# Shift of the crack-growth curve with solution pH

Dear Marta,

If hydroxide ions help to break the bonds at your silica to silicon nitride interface, a cleaning solution of higher pH lets the crack keep its velocity at a smaller driving force. Here is the problem in a form that ends with a load for your test frame.

## Problem

Two silicon wafers are joined with a thin film stack between them. A crack runs along the silica to silicon nitride interface in this stack, filled with a post-polish cleaning solution. The free ends of the wafers are pulled apart by opposite forces $P$, so that the specimen is a double cantilever beam.

**Data of the exercise**

- temperature $T$ = 298 K
- crack velocity $v_1$ = 10 nm/s at driving force $G_1$ = 1.5 J/m² and pH 9
- two further solutions, of pH 10 and pH 11, at the same temperature
- thickness of each wafer $h$ = 0.775 mm, specimen width $b$ = 8 mm, distance from load line to crack front $a$ = 20 mm
- wafer surface (001), crack growth along [110]

**Assumed parameters of the model interface**

- reaction order in hydroxide activity $m$ = 0.4
- bonds per unit area of crack plane $N$ = 5 nm⁻²

**Compiled values for silicon** (Oses 2018, temperature not stated, used here at $T$)

- $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa, $C_{44}$ = 79.51 GPa

**Find**

1. the change of driving force per pH unit at fixed velocity;
2. the driving force that gives $v_1$ in each of the other solutions;
3. the velocity in each solution if the driving force stays at $G_1$;
4. the load $P$ that gives $v_1$ in each solution at the stated crack length.

## Solution

### The velocity law

The driving force $G$ is the mechanical energy released per unit area of crack plane. One bond occupies the area $1/N$, so its rupture releases the energy $G/N$. I take half of this work to be done by the time the bond reaches its transition state. A barrier of height $B$ at $G=0$ then becomes $B-G/(2N)$.

Let the rupture rate be proportional to $a_{\rm OH}^m$, where $a_{\rm OH}$ is the dimensionless hydroxide activity at the crack tip. With an attempt rate $\nu$ and a mean advance $\lambda$ of the front per rupture, and with healing of broken bonds left out,

$$
v=\lambda\nu\,a_{\rm OH}^m\exp\!\left[-\frac{B-G/(2N)}{kT}\right]
=v_0\,a_{\rm OH}^m\exp\!\left(\frac{G}{2NkT}\right),
\qquad v_0=\lambda\nu\,e^{-B/kT}.
$$

The ratio $G/N$ is an energy per bond, so the exponent is a pure number and $v_0$ is a velocity. I take $v_0$, $m$ and $N$ to be the same in all three solutions, and the pH at the crack tip to be that of the solution outside.

### From hydroxide activity to pH

The convention is $\mathrm{pH}=-\log_{10}a_{\rm H}$. With the activity of water set to one, the ionic product is $K_w=a_{\rm H}a_{\rm OH}$, and it is fixed because the temperature is fixed. Hence

$$
a_{\rm OH}=K_w\,10^{\,\mathrm{pH}},\qquad
\ln a_{\rm OH}=\ln K_w+\mathrm{pH}\,\ln 10 .
$$

Take the logarithm of the velocity law and solve for $G$:

$$
G=2NkT\left[\ln\frac{v}{v_0}-m\ln K_w-m\,\mathrm{pH}\,\ln 10\right].
$$

At fixed $v$ and $T$, the last term alone varies with pH, which gives

$$
\boxed{\left(\frac{\partial G}{\partial\,\mathrm{pH}}\right)_{v,T}=-2\ln(10)\,m\,N\,kT}
$$

The right side contains neither $v$ nor pH. The whole curve of $\log_{10}v$ against $G$ therefore moves sideways without a change of shape, toward smaller $G$ as the pH rises when $m>0$. The unknown constants $v_0$ and $K_w$ have dropped out, and one reading at one pH fixes the position of the curve.

### Question 1: shift per pH unit

Now the numbers, in order:

- The thermal energy is $kT$ = 4.11 × 10⁻²¹ J.
- The bond density is $N$ = 5.00 × 10¹⁸ m⁻².
- Their product, doubled, is $2NkT$ = 0.0411 J/m².
- Multiplication by $\ln 10$ gives 0.0947 J/m², the increase of $G$ that raises $v$ tenfold at fixed pH.
- Multiplication by $-m$ gives $(\partial G/\partial\mathrm{pH})_{v,T}$ = −0.0379 J/m² per pH unit.

### Question 2: driving force at fixed velocity

Because the derivative is constant, it integrates to

$$
G(\mathrm{pH})=G_1-2\ln(10)\,m\,N\,kT\,(\mathrm{pH}-\mathrm{pH}_1),
$$

where $\mathrm{pH}_1$ belongs to the reference reading. The velocity $v_1$ needs 1.462 J/m² at pH 10 and 1.424 J/m² at pH 11. Over the full step the driving force falls by 0.0758 J/m².

You can check the last value in the velocity law itself. Going from pH 9 to pH 11 multiplies $a_{\rm OH}^m$ by 6.31. The smaller driving force multiplies the exponential by 0.158. The product of the two factors is one, so the velocity is unchanged.

### Question 3: velocity at fixed driving force

If $G$ stays at $G_1$, the exponential cancels from the ratio of velocities:

$$
\frac{v(\mathrm{pH})}{v_1}=10^{\,m(\mathrm{pH}-\mathrm{pH}_1)} .
$$

The crack then runs at 25.1 nm/s at pH 10 and at 63.1 nm/s at pH 11.

The driving force $G$ is varied in the plot of crack velocity for the three solutions, with $T$ = 298 K, $m$ = 0.4 and $N$ = 5 nm⁻² held fixed. On the logarithmic velocity scale the curves are parallel straight lines. Follow the horizontal line at $v_1$ to see the driving force fall as the pH rises, and the vertical line at $G_1$ to see the velocity grow.

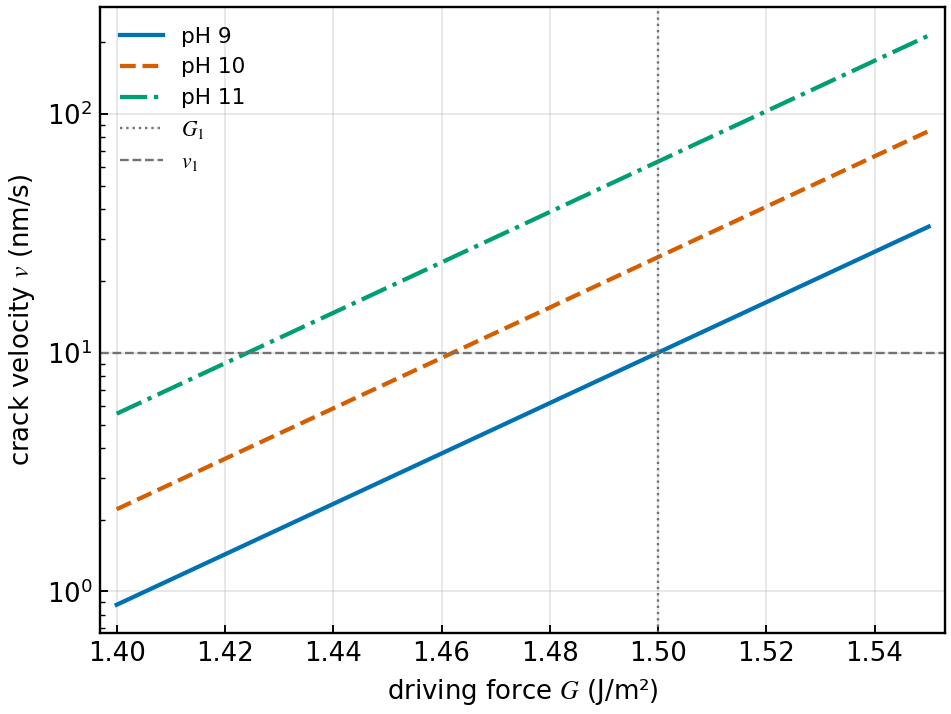

### Question 4: from driving force to load

I treat each wafer as a slender elastic arm clamped at the crack front, with zero strain across its width. Shear deflection is left out. The films are taken to add no bending stiffness and to release no stored stress energy.

**Stiffness of an arm.** Let $\varepsilon$ be the strain along [110] and $\varepsilon_z$ the strain along the wafer normal. In the cubic axes the in-plane components are $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_{xy}=\varepsilon/2$, and the elastic energy density is

$$
W=\frac{C_{11}}{2}\left(\frac{\varepsilon^2}{2}+\varepsilon_z^2\right)
+C_{12}\left(\frac{\varepsilon^2}{4}+\varepsilon\,\varepsilon_z\right)
+\frac{C_{44}}{2}\varepsilon^2 .
$$

The wafer faces are free of normal stress, so $\partial W/\partial\varepsilon_z=0$ and $\varepsilon_z=-(C_{12}/C_{11})\,\varepsilon$. Insertion gives $W=\bar E\varepsilon^2/2$ with

$$
\bar E=\frac{C_{11}+C_{12}}{2}+C_{44}-\frac{C_{12}^2}{C_{11}} .
$$

The compiled values yield $\bar E$ = 170 GPa. The bending stiffness per unit width is

$$
D=\int_{-h/2}^{h/2}\bar E z^2\,dz=\frac{\bar E h^3}{12},
$$

which is 6.58 N m.

**Energy release.** At distance $x$ from the load line, each arm carries the moment $Px/b$ per unit width. The two arms together store

$$
U=2b\int_0^a\frac{(Px/b)^2}{2D}\,dx=\frac{P^2a^3}{3bD}.
$$

For a linear elastic body at fixed load, the energy released per unit crack area is $G=(1/b)(\partial U/\partial a)_P$. Hence

$$
G=\frac{P^2a^2}{b^2D}=\frac{12P^2a^2}{\bar E b^2h^3},
\qquad
P=\frac{b}{a}\sqrt{GD}.
$$

The units agree: $GD$ has the unit (J/m²)(N m) = N², and $b/a$ is a pure number.

The answers to questions 2 to 4 are collected here.

| pH | $G$ for velocity $v_1$ (J/m²) | $P$ for velocity $v_1$ (N) | $v$ at driving force $G_1$ (nm/s) |
|---|---|---|---|
| 9 | 1.500 | 1.257 | 10.0 |
| 10 | 1.462 | 1.241 | 25.1 |
| 11 | 1.424 | 1.224 | 63.1 |

From the first solution to the last, the load for $v_1$ falls by 2.56 percent, while the driving force falls by 5.05 percent. The square root in $P$ makes the relative change of load the smaller of the two. These shifts are results of the model interface, since they rest on the assumed $m$ and $N$.

## Two consequences for your measurement

**Crack length can imitate pH.** At fixed load, $G$ grows as $a^2$. Suppose you set the load for $v_1$ at pH 11 and leave it there. The driving force climbs back to $G_1$ once the crack has advanced by

$$
\Delta a=a\left(\sqrt{\frac{G_1}{G_3}}-1\right),
$$

where $G_3$ is the driving force for $v_1$ at pH 11. This is 0.525 mm for your specimen. Such an advance cancels the whole reduction of $G$ that you set for the change of pH. Compute $G$ from the crack length at the moment of each velocity reading, or lower the load so that the product $Pa$ stays constant.

**The order $m$ can be read without knowing $N$.** The solved form of the velocity law gives $(\partial G/\partial\log_{10}v)_{\mathrm{pH},T}=2\ln(10)\,NkT$. Division of the boxed result by this slope leaves

$$
m=-\frac{(\partial G/\partial\,\mathrm{pH})_{v,T}}{(\partial G/\partial\log_{10}v)_{\mathrm{pH},T}} .
$$

The numerator is the sideways shift between your curves per pH unit. The denominator is the driving force needed for one decade of velocity on a single curve. Both come from the same plot, and a common scale error in $G$, such as one from $\bar E$ or from $h$, cancels in their ratio. The bond density then follows from the denominator alone, and there the scale error remains.

Yours,
Henrik